# Two coupled subbands: scattering rates from relaxation times

## Problem

Model system: an InGaAs well under an Al$_2$O$_3$ gate oxide, with two occupied $\Gamma$-valley subbands.

Premises:

- Both subbands are parabolic and isotropic, with the same mass $m$.
- Scattering comes from static disorder. It is elastic, and weak enough for the golden rule.
- The disorder-averaged rate depends on the scattering angle $\theta$ alone and is even in $\theta$.

A transport calculation treats electrons of one energy, 150 meV above the edge of subband 1. The edge of subband 2 lies 54 meV above that of subband 1. Both energies are taken as free of error. The outputs below are made up for this exercise and rounded as data are. Their errors are independent standard deviations.

| Output | Value | Error |
|---|---|---|
| relaxation time $\tau_1$ under a steady force (ps) | 0.309 | 0.002 |
| relaxation time $\tau_2$ under a steady force (ps) | 0.148 | 0.001 |
| initial momentum decay rate $\Gamma$ (ps$^{-1}$) | 5.17 | 0.03 |
| total out-rate $A_1$ (ps$^{-1}$) | 9.13 | 0.05 |
| total out-rate $A_2$ (ps$^{-1}$) | 16.42 | 0.08 |

For $\Gamma$, the force is off. At $t=0$ the occupation of subband $i$ deviates from equilibrium by $\epsilon k_i\cos\varphi$, with the same small $\epsilon$ in both subbands. Here $\varphi$ is the direction of the wavevector and $k_i$ its length. $\Gamma$ is the initial value of $-\dot P/P$, where $P$ is the total momentum at this energy.

**Find** the cosine-weighted rates $B_{11}$, $B_{22}$, $B_{12}$ and their errors.

## Forward model

Let $w_{ij}(\theta)\,d\theta$ be the rate from subband $i$ to subband $j$ through an angle in $d\theta$. Define

$$A_i=\sum_j\int_0^{2\pi}w_{ij}\,d\theta,\qquad B_{ij}=\int_0^{2\pi}w_{ij}\cos\theta\,d\theta .$$

The squared matrix element is the same for a transition and its reverse. Equal masses give equal densities of states. Hence $w_{12}=w_{21}$ and $B_{12}=B_{21}$. The Pauli factors cancel, because $f(1-f')-f'(1-f)=f-f'$.

**Steady force.** Let a weak force $\mathcal F$ act along $\varphi=0$. Write $f_i=f_0+g_i$, with $f_0$ the equilibrium occupation and $v_i=\hbar k_i/m$. To first order in $\mathcal F$,

$$\mathcal F v_i\cos\varphi\,\frac{\partial f_0}{\partial E}=\sum_j\int_0^{2\pi}w_{ij}(\theta)\,[g_j(\varphi+\theta)-g_i(\varphi)]\,d\theta .$$

Define $\tau_i$ by $g_i=-\mathcal F(\partial f_0/\partial E)\,v_i\tau_i\cos\varphi$. Since $w_{ij}$ is even, the term in $\sin\theta$ integrates to zero, so

$$k_i=A_ik_i\tau_i-\sum_jB_{ij}k_j\tau_j .$$

Solve the two linear equations, for a nonzero determinant:

$$\tau_1=\frac{(A_2-B_{22})+B_{12}k_2/k_1}{(A_1-B_{11})(A_2-B_{22})-B_{12}B_{21}} .$$

Exchanging 1 and 2 gives $\tau_2$.

**Free decay.** With $g_i=h_i\cos\varphi$, the same collision term gives

$$\dot h_i=-A_ih_i+\sum_jB_{ij}h_j .$$

Equal densities of states give $P\propto k_1h_1+k_2h_2$. Abbreviate

$$\lambda_i=A_i-B_{ii},\qquad \beta=B_{12},\qquad r=k_2/k_1 .$$

Inserting $h_i(0)=\epsilon k_i$ yields

$$\Gamma=\frac{\lambda_1+r^2\lambda_2-2r\beta}{1+r^2}.$$

## Inversion

The steady-force equations, solved for the diagonal rates, read

$$\lambda_1=\frac{1+\beta r\tau_2}{\tau_1},\qquad \lambda_2=\frac{1+\beta\tau_1/r}{\tau_2}.$$

Two times thus leave one unknown, $\beta$. Insert both expressions into $\Gamma$:

$$(1+r^2)\Gamma=\frac1{\tau_1}+\frac{r^2}{\tau_2}+L\beta,\qquad L=\frac{r(\tau_1-\tau_2)^2}{\tau_1\tau_2}.$$

For $\tau_1\neq\tau_2$,

$$\boxed{\;\beta=\frac1L\left[(1+r^2)\Gamma-\frac1{\tau_1}-\frac{r^2}{\tau_2}\right]\;}$$

If $\tau_1=\tau_2$, then $L=0$ and $\Gamma=1/\tau_1$ whatever $\beta$ is. These data then cannot determine the coupling.

The line of $\Gamma$ against $\beta$ flattens as $\tau_2$ approaches $\tau_1$, and it is horizontal when the two times are equal. Along each line both relaxation times are fixed, with $\tau_1=$ 0.309 ps and $r=$ 0.800 throughout. The marked point shows where the line for the given $\tau_2$ reaches the given $\Gamma$, which fixes $\beta$.

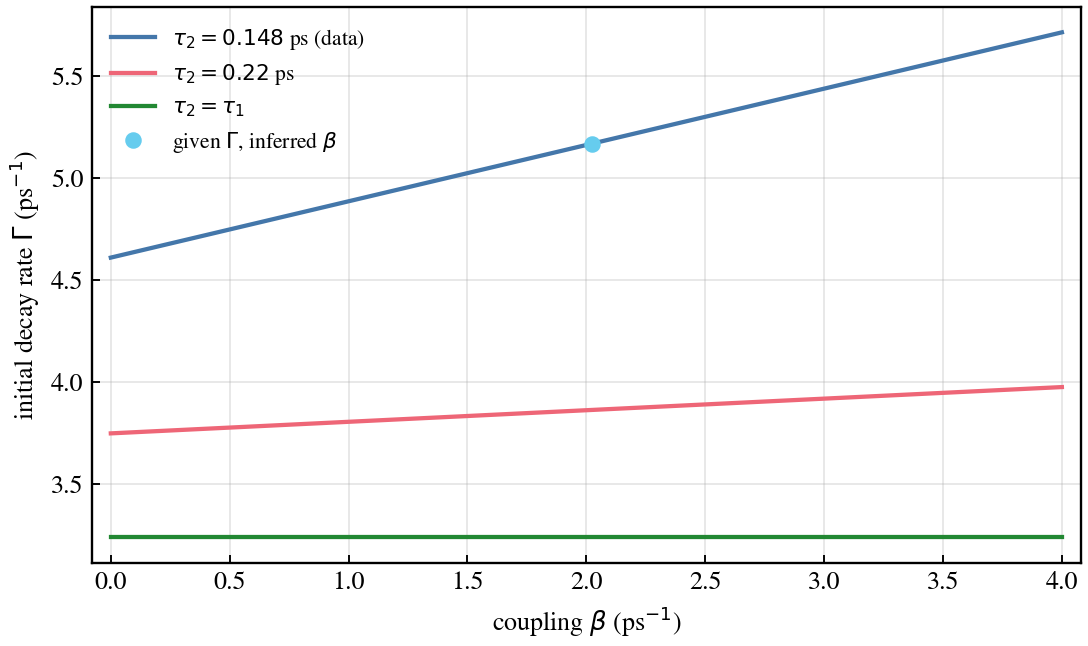

**Numbers.** Parabolic bands of equal mass give $r=\sqrt{1-\Delta/E}$, with $E$ the energy above edge 1 and $\Delta$ the subband separation. Hence:

- $r=$ 0.800, $L=$ 0.453
- $\beta=$ 2.03 ps$^{-1}$
- $\lambda_1=$ 4.01 ps$^{-1}$, $\lambda_2=$ 12.04 ps$^{-1}$

Then $B_{ii}=A_i-\lambda_i$ gives the diagonal rates listed below.

Put back into the forward model, these rates return $\tau_1$, $\tau_2$ and $\Gamma$. Three data fix three unknowns here, so this agreement checks the algebra and not the premises.

## Errors

Differentiate $L\beta=(1+r^2)\Gamma-1/\tau_1-r^2/\tau_2$ at fixed $r$:

$$L\,d\beta=(1+r^2)\,d\Gamma+\left[\frac1{\tau_1^2}-\beta r\left(\frac1{\tau_2}-\frac{\tau_2}{\tau_1^2}\right)\right]d\tau_1+\left[\frac{r^2}{\tau_2^2}+\beta r\left(\frac{\tau_1}{\tau_2^2}-\frac1{\tau_1}\right)\right]d\tau_2 .$$

The diagonal rates inherit $d\beta$ and add terms of their own:

$$d\lambda_1=\frac{r\tau_2\,d\beta+r\beta\,d\tau_2-\lambda_1\,d\tau_1}{\tau_1},\qquad
d\lambda_2=\frac{(\tau_1\,d\beta+\beta\,d\tau_1)/r-\lambda_2\,d\tau_2}{\tau_2},$$

$$dB_{ii}=dA_i-d\lambda_i .$$

Each column below raises one datum by its standard deviation and lists the first-order shift of the result. Independent errors add in quadrature along a row. All entries are in ps$^{-1}$.

| Rate | from $\tau_1$ | from $\tau_2$ | from $\Gamma$ | from $A_i$ | Total error |
|---|---|---|---|---|---|
| $B_{12}$ | 0.009 | 0.103 | 0.109 | 0 | 0.150 |
| $B_{11}$ | 0.023 | -0.045 | -0.042 | 0.05 | 0.082 |
| $B_{22}$ | -0.058 | -0.188 | -0.283 | 0.08 | 0.354 |

The three results share the errors of $\tau_1$, $\tau_2$ and $\Gamma$, so their errors are correlated. For a linear combination of the rates, first combine the signed shifts datum by datum, then add in quadrature. The errors of $A_1$ and $A_2$ count as separate data.

The factor $d\beta/d\Gamma=(1+r^2)/L$ equals 3.62 here. It grows as $(\tau_1-\tau_2)^{-2}$ when the two times approach each other at fixed $r$.

## Result

- $B_{12}=$ 2.03 $\pm$ 0.15 ps$^{-1}$
- $B_{11}=$ 5.12 $\pm$ 0.08 ps$^{-1}$
- $B_{22}=$ 4.38 $\pm$ 0.35 ps$^{-1}$

The coupling $B_{12}$ exceeds five times its standard error.

**Single-subband reading.** Setting $\lambda_1=1/\tau_1$ would give 3.24 ps$^{-1}$ in place of 4.01 ps$^{-1}$. The difference is $\beta r\tau_2/\tau_1$: momentum returned from subband 2 lengthens $\tau_1$ when $\beta>0$.

**Bound on the total intersubband rate.** Let $S_{ij}=\int_0^{2\pi} w_{ij}\,d\theta$. Since $|\cos\theta|\le1$, $|B_{ij}|\le S_{ij}$. With $A_i=S_{ii}+S_{12}$ and the positive $B_{ii}$ found here,

$$B_{12}\le S_{12}\le\min(\lambda_1,\lambda_2).$$

At the central values, $S_{12}$ lies between 2.03 and 4.01 ps$^{-1}$. The data bound this rate without fixing it, because they contain the sums $A_i$ and not their separate parts.